# How narrow must a lateral diamond JFET channel be to stay off at zero gate bias?

A p-type channel of width $w$ lies between two strongly doped n-type side gates. At zero gate bias each junction depletes a layer of the channel. If the two layers meet, no neutral path remains and the transistor is normally off. For abrupt one-sided junctions the condition is

$$
w<w_{\max}=2\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}} .
$$

A model with a single potential site at the centre of the channel gives this limit without discretisation error. This tutorial solves that model, proves the limit for the continuous channel, and compares the two on both sides of the limit.

## Premises and conventions

The coordinate $x$ runs from gate to gate, with $x=0$ at the midplane and the junctions at $x=\pm a$, where $a=w/2$. The potential varies along $x$ alone. Source and drain are at the same potential, which is the zero of the gate voltage.

- **Net doping.** $N_A$ is the uniform density of acceptors minus that of compensating donors.
- **Holes.** $P$ is the density of all holes, free ones plus those bound to acceptors. A bound hole neutralises its acceptor, so the charge density is $-q(N_A-P)$.
- **Potential.** $u$ is the electrostatic potential measured from that of a neutral channel. The built-in voltage $V_{bi}>0$ is the value of $u$ in the n-type gates.
- **One-sided junctions.** The whole potential drop lies in the channel, so $u(\pm a)=V_{bi}$ at zero gate bias.
- **Depletion rule.** $P$ is bounded and $P\ge 0$, $u\ge 0$ and $uP=0$. Where the potential lies above the neutral value there are no holes, and where there are holes the potential has the neutral value.

Injected electrons are left out of the charge. With permittivity $\varepsilon$, Poisson's equation reads

$$
u''=\frac{q}{\varepsilon}\,(N_A-P).
$$

It is useful to define the length

$$
W=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}},
\qquad\text{so that}\qquad
\frac{qN_A}{2\varepsilon}=\frac{V_{bi}}{W^2}.
$$

## The one-site model

Keep three potentials: the two gate values, both equal to $V_{bi}$, and one unknown $u_0$ at the midplane. The central site owns the cell from $-a/2$ to $a/2$. Its hole density is $P_0$.

Between the site and each gate the potential rises by $V_{bi}-u_0$ over the distance $a$. The electric field on both cell faces therefore points into the cell and has magnitude $(V_{bi}-u_0)/a$. Gauss's law, per unit gate area, balances this inward flux against the negative charge in the cell:

$$
\frac{2\varepsilon}{a}\,(V_{bi}-u_0)=q\,a\,(N_A-P_0).
$$

This is one equation for two unknowns, and the depletion rule $u_0P_0=0$ closes it. There are two cases.

**Closed channel.** Set $P_0=0$. Then

$$
u_0=V_{bi}-\frac{qN_Aa^2}{2\varepsilon}
=V_{bi}\left(1-\frac{a^2}{W^2}\right).
$$

The rule requires $u_0\ge 0$, hence $a\le W$.

**Open channel.** Set $u_0=0$ with $P_0>0$. Then

$$
P_0=N_A\left(1-\frac{W^2}{a^2}\right),
$$

which is positive when $a>W$.

The two cases meet at $a=W$, where both $u_0$ and $P_0$ vanish. The one-site channel is thus closed with a positive midplane barrier for $w<2W$, and it holds carriers for $w>2W$. The limit is $w_{\max}=2W$.

## The general statement for a continuous channel

Suppose that $u$ vanishes somewhere in the continuous channel. Take the zero closest to a gate and call its distance from that gate $d$. Between the gate and this zero $u$ is positive, so $P=0$ and $u''=qN_A/\varepsilon$.

Because $u\ge 0$, the zero is a minimum. The charge density is bounded, so $u'$ is continuous and vanishes there. Two integrations from the zero to the gate give

$$
V_{bi}=\frac{qN_Ad^2}{2\varepsilon},
\qquad\text{hence}\qquad d=W.
$$

Every point of the channel lies within $a$ of its nearest gate, so a zero requires $W\le a$. This settles both sides of the limit:

- If $w<2W$, no zero can exist. Then $u>0$ and $P=0$ throughout, and the channel is fully depleted.
- If $w>2W$, full depletion would give the midplane potential $V_{bi}(1-a^2/W^2)<0$, which the rule forbids. A zero must exist, and the argument above, applied from each gate, puts the first zero at distance $W$ from it.

Between these two zeros $u$ stays at zero. If it rose above zero on some interval, $P$ would vanish there and $u$ would be convex with zero end values, so it could not be positive. With $u=0$ on the whole strip, Poisson's equation gives $P=N_A$. The strip has width $w-2W$.

The continuous channel and the one-site model therefore have the same limit.

## Why one site is enough

In the closed state the continuous solution is the parabola

$$
u(x)=V_{bi}-\frac{qN_A}{2\varepsilon}\,(a^2-x^2).
$$

The one-site model replaces the slope at $x=a/2$ by the slope of the chord from $x=0$ to $x=a$. For this parabola both equal $qN_Aa/(2\varepsilon)$. The replacement introduces no error, and $u_0=u(0)$ for every closed channel.

Adding sites confirms this. With three interior sites at $x=-a/2,\,0,\,a/2$ and all holes removed, the equations are

$$
\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix}
\begin{pmatrix}u_-\\u_0\\u_+\end{pmatrix}
=
\begin{pmatrix}V_{bi}-g\\-g\\V_{bi}-g\end{pmatrix},
\qquad g=\frac{qN_Aa^2}{4\varepsilon}.
$$

Their solution is

$$
u_0=V_{bi}-2g,\qquad u_\pm=V_{bi}-\tfrac32\,g .
$$

The midplane value equals that of the one-site model, and the outer values lie on the parabola. The extra sites add detail to the profile and leave the limit unchanged.

## Numbers for a model channel

Take a compensated channel with 5 × 10¹⁶ $\mathrm{cm^{-3}}$ net acceptors. The relative permittivity is assumed to be 5.7 and the built-in voltage is assumed to be 4.5 V. The results below belong to this model channel.

The depletion length is $W=$ 238 nm, and the width limit is

$$w_{\max}=2W,$$

which evaluates to 476 nm.

**A closed example.** Choose $w=$ 400 nm. The depleted charge lowers the midplane by 3.17 V from the gate value. This is less than $V_{bi}$, so a barrier of $u_0=$ 1.33 V remains and the channel is normally off.

**Open examples.** Above the limit, compare the holes per unit gate area. The one-site model and the continuous channel give

$$
S_1=aP_0=N_A\,\frac{a^2-W^2}{a},
\qquad
S=2N_A(a-W),
$$

and their ratio is

$$
\frac{S_1}{S}=\frac{a+W}{2a}.
$$

| Width (nm) | $S_1$, one site ($\mathrm{cm^{-2}}$) | $S$, continuous ($\mathrm{cm^{-2}}$) | $S_1/S$ |
|---:|---:|---:|---:|
| 500 | 1.16 × 10¹¹ | 1.19 × 10¹¹ | 0.976 |
| 600 | 5.55 × 10¹¹ | 6.19 × 10¹¹ | 0.897 |
| 1000 | 1.93 × 10¹² | 2.62 × 10¹² | 0.738 |

The ratio tends to 1 as $a$ falls to $W$. The one-site model thus reproduces both the limit and the initial rate at which holes appear beyond it. For wider channels it counts too few holes, and the ratio falls towards $1/2$. The limit $1/2$ arises because $P_0$ tends to $N_A$ as $a$ grows, while the site's cell covers the central half of the channel width and the neutral strip, of width $2(a-W)$, tends to fill all of it.

The one-site model and the continuous channel are compared in the figure through their holes per unit gate area, $S_1$ and $S$, as the width $w$ varies at zero gate bias. The net doping is fixed at 5 × 10¹⁶ $\mathrm{cm^{-3}}$, the relative permittivity at 5.7 and the built-in voltage at 4.5 V. Both curves are zero up to $w_{\max}=$ 476 nm and rise from there with the same initial slope, after which $S_1$ falls increasingly below $S$.

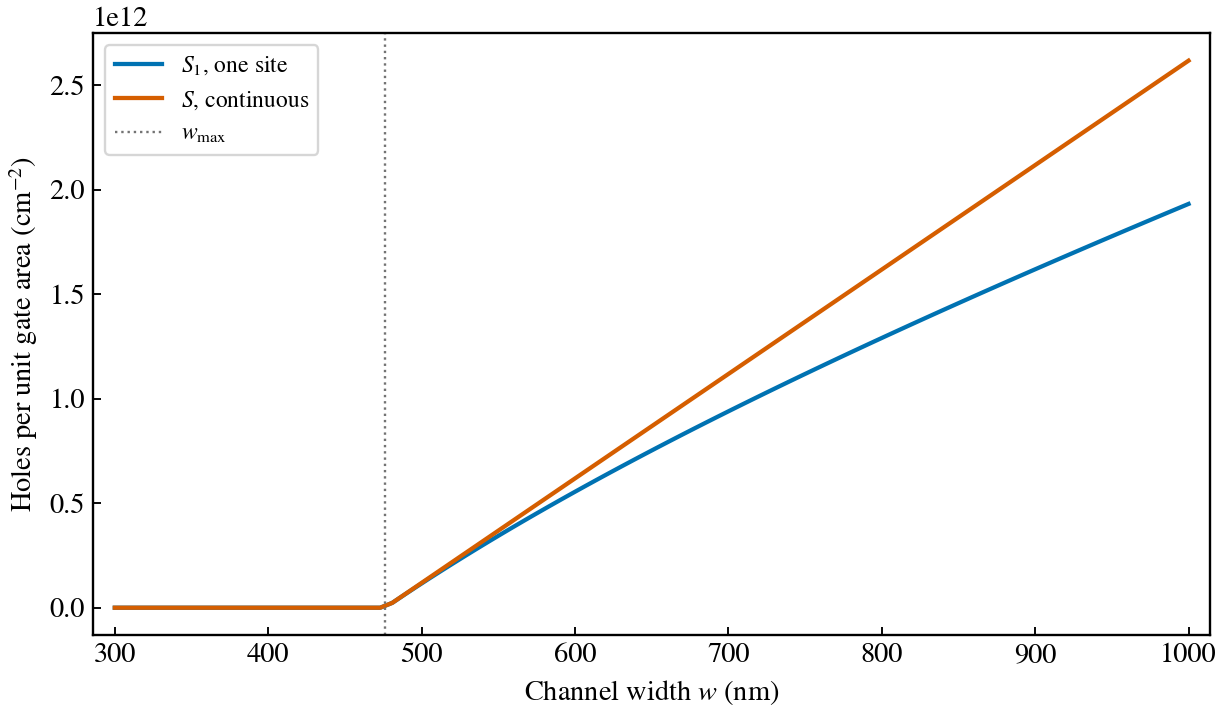

## From width to threshold voltage

Let $V_G$ be the gate voltage relative to the channel. A positive $V_G$ reverse-biases the n-type gates and raises the edge potential to $V_{bi}+V_G$. The channel is at the edge of opening when the midplane potential is zero:

$$
V_{bi}+V_T-\frac{qN_Aa^2}{2\varepsilon}=0,
\qquad
V_T=V_{bi}\left(\frac{w^2}{w_{\max}^2}-1\right).
$$

The p-channel opens for $V_G<V_T$. At $V_G=0$ it is closed when $V_T<0$, which is again $w<w_{\max}$.

For the 400 nm channel $V_T=$ −1.33 V, so a forward gate bias is needed to open it. For the 600 nm channel $V_T=$ 2.64 V, so a reverse gate bias is needed to close it.

## What compensation changes

In the depleted region $P=0$: no acceptor keeps a bound hole. The charge there is set by acceptors minus donors, whatever fraction of the acceptors was neutral in the undepleted channel.

Suppose the model channel contains 10¹⁶ $\mathrm{cm^{-3}}$ compensating donors. Its total acceptor density is then 6.00 × 10¹⁶ $\mathrm{cm^{-3}}$. Inserting this total in place of the net density, at the same $V_{bi}$, would give a limit of 435 nm instead of 476 nm. The error makes the permitted channel too narrow.

## Exercises

**1. Doping spread.** The net acceptor density may rise to 6.5 × 10¹⁶ $\mathrm{cm^{-3}}$ at fixed $V_{bi}$. Is the 400 nm channel still normally off?

*Solution.* The limit scales as $N_A^{-1/2}$ and becomes 418 nm. The channel is narrower than this, so it remains normally off.

**2. A required barrier.** Which width leaves a midplane barrier of 1 V at zero gate bias and the original net doping?

*Solution.* Set $u_0$ equal to the required barrier $u_m$ in the closed-channel formula:

$$
w=2\sqrt{\frac{2\varepsilon(V_{bi}-u_m)}{qN_A}} .
$$

The result is 420 nm. A narrower channel has a higher barrier.

**3. One gate.** Replace one gate by a wall at which the electric field is zero. What is the new width limit?

*Solution.* Put the site at the wall. It owns a cell of width $w/2$ and lies at distance $w$ from the remaining gate. With no holes, Gauss's law gives

$$
\frac{\varepsilon}{w}(V_{bi}-u_0)=\frac{qN_Aw}{2},
\qquad
u_0=V_{bi}-\frac{qN_Aw^2}{2\varepsilon}.
$$

The barrier is positive for $w<W$. The limit is half that of the two-gate channel, or 238 nm in the model.